# Solution key: germanium tracer in a vacancy gradient

## Problem

Five pieces of silicon contain a dilute germanium tracer. All five have the same vacancy profile, whose concentration $C_V$ increases along $+x$. They differ in the initial tracer profile $C_A(x)$. At a marked lattice plane, $x=0$, define the logarithmic slopes

$$g=\frac{1}{C_A}\frac{dC_A}{dx},\qquad \eta=\frac{1}{C_V}\frac{dC_V}{dx}.$$

The pieces are numbered $k=-2,-1,0,1,2$ and have $g_k=k\gamma$, with $\gamma=$ 0.0100 nm⁻¹. The flux $J$ is counted relative to the lattice planes and is positive towards $+x$. For each piece, the initial tracer flux through the marked plane is reported as a length,

$$\ell_k=\frac{\tau J_k}{C_A(0)},\qquad \tau=\text{reference interval}.$$

Here $\tau=$ 3600 s. The flux is the initial slope of the transferred amount against time, so $\ell_k$ refers to the profile as prepared. The readings below were made for this exercise and rounded to two decimals.

| $k$ | $\ell_k$ (nm) |
|---|---|
| −2 | 1.51 |
| −1 | 1.00 |
| 0 | 0.43 |
| 1 | −0.08 |
| 2 | −0.65 |

Each reading has a standard error $\sigma_\ell=$ 0.02 nm, rounding included. A separate made-up reading gives $\eta=$ 0.0100 nm⁻¹ with standard error $\sigma_\eta=$ 0.0004 nm⁻¹. All these errors are independent; $\gamma$ and $\tau$ are taken as free of error.

**Find** the diffusivities of the tracer by bound pairs and by simple vacancy exchange, with their standard errors.

**Premises.** Temperature and stress are uniform, and there is no electric field. Vacancies and tracer atoms are dilute. The tracer moves through two independent channels, whose fluxes add: migration of germanium–vacancy pairs as units, and single exchanges with uncorrelated vacancies.

## Part (a): the two flux laws

**Bound pairs.** Let pairs be in local equilibrium with their constituents, and let them be few compared with the tracer atoms. Then $C_P=KC_AC_V$ with uniform $K$. A pair diffuses with uniform diffusivity $D_P$, so

$$J_{\rm pair}=-D_P\frac{d}{dx}(KC_AC_V)
=-D_p\left(\frac{dC_A}{dx}+C_A\frac{d\ln C_V}{dx}\right),\qquad D_p=D_PKC_V.$$

The capital subscript denotes the diffusivity of a pair; the small one denotes the tracer diffusivity due to pairs.

**Simple exchange.** Take $x$ along [100], with lattice planes a distance $d$ apart and site density $N$. A tracer atom jumps to the next plane at the rate $wC_V/N$, where $C_V$ is evaluated on the plane of arrival. A plane holds $dC_A$ tracer atoms per area. The difference between forward and backward jumps is

$$J_{\rm ex}=\frac{wd}{N}\left[C_A(x)C_V(x+d)-C_A(x+d)C_V(x)\right].$$

To leading order in $d$, the bracket equals $d\,(C_A\,dC_V/dx-C_V\,dC_A/dx)$. Hence

$$J_{\rm ex}=-D_x\left(\frac{dC_A}{dx}-C_A\frac{d\ln C_V}{dx}\right),\qquad D_x=\frac{wd^2C_V}{N}.$$

The vacancy terms have opposite signs. A pair needs a vacancy where the tracer atom starts, so a uniform tracer drifts towards lower $C_V$. An exchange needs a vacancy where the atom arrives, so a uniform tracer drifts towards higher $C_V$.

**Both channels.** Adding the fluxes gives

$$J=-D\left(\frac{dC_A}{dx}+\theta C_A\frac{d\ln C_V}{dx}\right),\qquad
D=D_p+D_x,\qquad \theta=\frac{D_p-D_x}{D_p+D_x}.$$

Both diffusivities are proportional to $C_V$, so $\theta$ does not depend on position. Setting $J=0$ and integrating gives

$$C_A\propto C_V^{-\theta}.$$

Pure pair migration has $\theta=1$ and $C_A\propto1/C_V$. Pure exchange has $\theta=-1$ and $C_A\propto C_V$. These are conditions for zero flux relative to the lattice planes.

## Part (b): the straight line through the readings

At the marked plane the flux law becomes

$$\ell_k=-D\tau(g_k+\theta\eta)=A+B\gamma k,\qquad A=-D\tau\theta\eta,\qquad B=-D\tau.$$

The readings have equal errors, so the sum of squared deviations is minimised without weights. Since $\sum k=0$ and $\sum k^2=10$, the two normal equations separate:

$$A=\frac15\sum_k\ell_k,\qquad B=\frac{1}{10\gamma}\sum_k k\,\ell_k.$$

The results are $A=$ 0.442 nm and $B=$ -54.0 nm².

The scatter is tested with

$$\chi^2=\frac{1}{\sigma_\ell^2}\sum_k(\ell_k-A-B\gamma k)^2.$$

Its value is 2.7. Five readings and two fitted coefficients leave 3 degrees of freedom, for which the expected value is 3. The scatter is thus no larger than the stated reading error predicts.

The sign of $A$ already decides which channel is larger. At $k=0$ the tracer is uniform, and it moves towards higher $C_V$. With $\eta>0$ and $D>0$, this requires $\theta<0$ and therefore $D_x>D_p$.

## Part (c): the parameters

Solving the definitions of $A$ and $B$ gives

$$D=-\frac{B}{\tau},\qquad \theta=\frac{A}{B\eta}.$$

Hence $D=$ 0.01500 nm²/s and $\theta=$ -0.819. The channel diffusivities follow from $D_p=D(1+\theta)/2$ and $D_x=D(1-\theta)/2$:

$$D_p=\frac{1}{2\tau}\left(-B-\frac{A}{\eta}\right),\qquad
D_x=\frac{1}{2\tau}\left(-B+\frac{A}{\eta}\right).$$

This yields $D_p=$ 0.00136 nm²/s and $D_x=$ 0.01364 nm²/s. Pair migration supplies the fraction $p=D_p/D=(1+\theta)/2=$ 0.091 of the tracer diffusivity.

**Check at zero flux.** The fitted line crosses zero at $g_*=-A/B=$ 0.00819 nm⁻¹. The flux law requires $g_*=-\theta\eta$, which is the same value. The tracer slope that stops the flux therefore points towards higher $C_V$, with $C_A\propto C_V^{n}$ and $n=-\theta=$ 0.819.

**Check at uniform tracer.** For the same $D$, pure exchange would give $\ell_0=D\tau\eta=$ 0.540 nm, and pure pair migration would give the opposite value. The fitted $A$ lies between these limits, as a sum of both channels requires.

The readings follow the fitted line, which runs between the parallel lines of the two pure channels and much closer to that of pure exchange. The flux length $\ell$ is plotted against the tracer slope $g$, with $D=$ 0.01500 nm²/s, $\eta=$ 0.0100 nm⁻¹ and $\tau=$ 3600 s the same for all three lines.

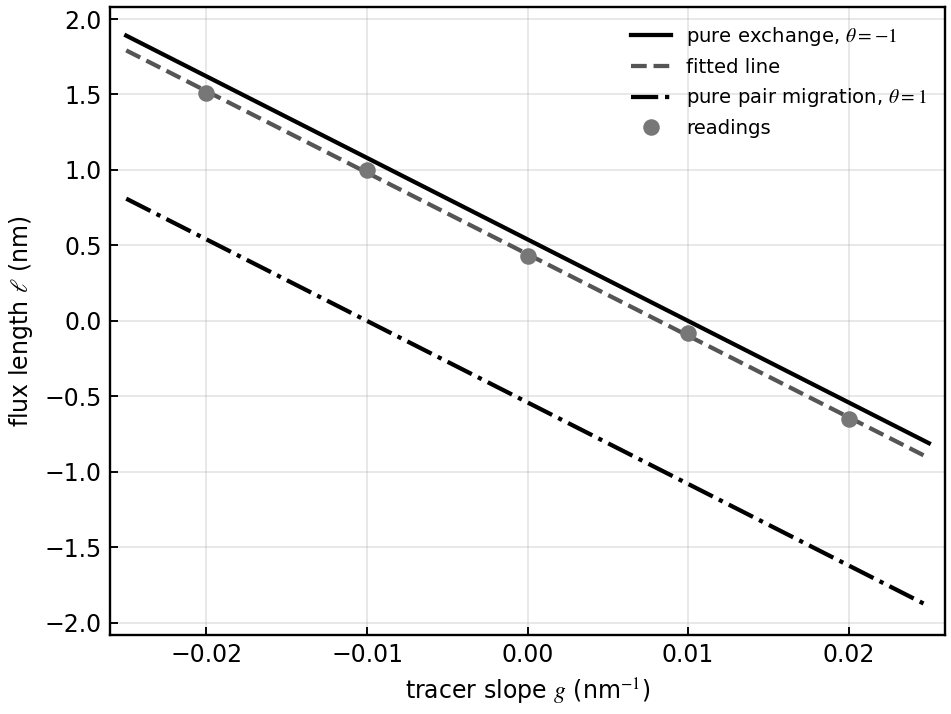

## Part (d): how the errors carry through

**Coefficients of the line.** $A$ and $B$ are linear in the independent readings, so

$$\sigma_A^2=\frac{\sigma_\ell^2}{5},\qquad
\sigma_B^2=\frac{\sigma_\ell^2}{10\gamma^2}.$$

Their covariance is proportional to $\sum k$ and vanishes. The numerical values are $\sigma_A=$ 0.0089 nm and $\sigma_B=$ 0.63 nm².

**Total diffusivity and drift coefficient.** To first order in the errors,

$$\sigma_D=\frac{\sigma_B}{\tau},\qquad
\left(\frac{\sigma_\theta}{\theta}\right)^2=
\left(\frac{\sigma_A}{A}\right)^2+\left(\frac{\sigma_B}{B}\right)^2+
\left(\frac{\sigma_\eta}{\eta}\right)^2.$$

This gives $\sigma_D=$ 0.00018 nm²/s and $\sigma_\theta=$ 0.038. Since $p=(1+\theta)/2$, its standard error is $\sigma_p=\sigma_\theta/2=$ 0.019. The inferred pair fraction is more than 4 standard errors above zero, so within this model the data call for both channels.

**Channel diffusivities.** The derivatives of $D_p$ with respect to $A$, $B$ and $\eta$ are

$$-\frac{1}{2\tau\eta},\qquad -\frac{1}{2\tau},\qquad \frac{A}{2\tau\eta^2}.$$

For $D_x$, the first and third change sign. The squares are the same, so both channels have the same absolute standard error:

$$\sigma_{D_p}=\sigma_{D_x}=\frac{1}{2\tau}
\sqrt{\sigma_B^2+\frac{\sigma_A^2}{\eta^2}+\frac{A^2\sigma_\eta^2}{\eta^4}}.$$

Its value is 0.00029 nm²/s. This is 21 % of $D_p$ but 2.1 % of $D_x$. The smaller channel is the difference of two nearly cancelling terms, $-B$ and $A/\eta$, and this difference raises its relative error.

The three contributions to $\sigma_{D_p}$, which add in squares, are:

| Source | Contribution (nm²/s) |
|---|---|
| slope $B$ | 8.8 × 10⁻⁵ |
| intercept $A$ | 1.2 × 10⁻⁴ |
| vacancy slope $\eta$ | 2.5 × 10⁻⁴ |

The vacancy slope contributes more than the other two sources combined. With $\eta$ free of error, the standard error would fall to 1.5 × 10⁻⁴ nm²/s.

**Correlation.** The errors of the two channels are not independent. Multiplying the corresponding derivatives gives

$$\operatorname{cov}(D_p,D_x)=\frac{1}{4\tau^2}
\left(\sigma_B^2-\frac{\sigma_A^2}{\eta^2}-\frac{A^2\sigma_\eta^2}{\eta^4}\right).$$

The correlation coefficient is −0.82. An error in $\eta$ moves diffusivity from one channel to the other and leaves their sum unchanged. This is why $D$ has a smaller standard error than either channel.

**Size of the nonlinearity.** $D_p$ is linear in $A$ and $B$ but not in $\eta$. Raising $\eta$ by a full $\sigma_\eta$ increases $D_p$ by

$$\frac{A}{2\tau}\left(\frac1\eta-\frac{1}{\eta+\sigma_\eta}\right)
=\frac{A\sigma_\eta}{2\tau\eta^2}\,\frac{1}{1+\sigma_\eta/\eta}.$$

The last factor is 0.962, which measures the departure from the first-order contribution for this shift.

## Answer

| Quantity | Value | Standard error |
|---|---|---|
| $D$ (nm²/s) | 0.01500 | 0.00018 |
| $\theta$ | -0.819 | 0.038 |
| $D_p$, bound pairs (nm²/s) | 0.00136 | 0.00029 |
| $D_x$, simple exchange (nm²/s) | 0.01364 | 0.00029 |

The diffusivities refer to the vacancy concentration at the marked plane. In this data set exchange is the larger channel, so the net vacancy-driven drift of the tracer points towards higher vacancy concentration.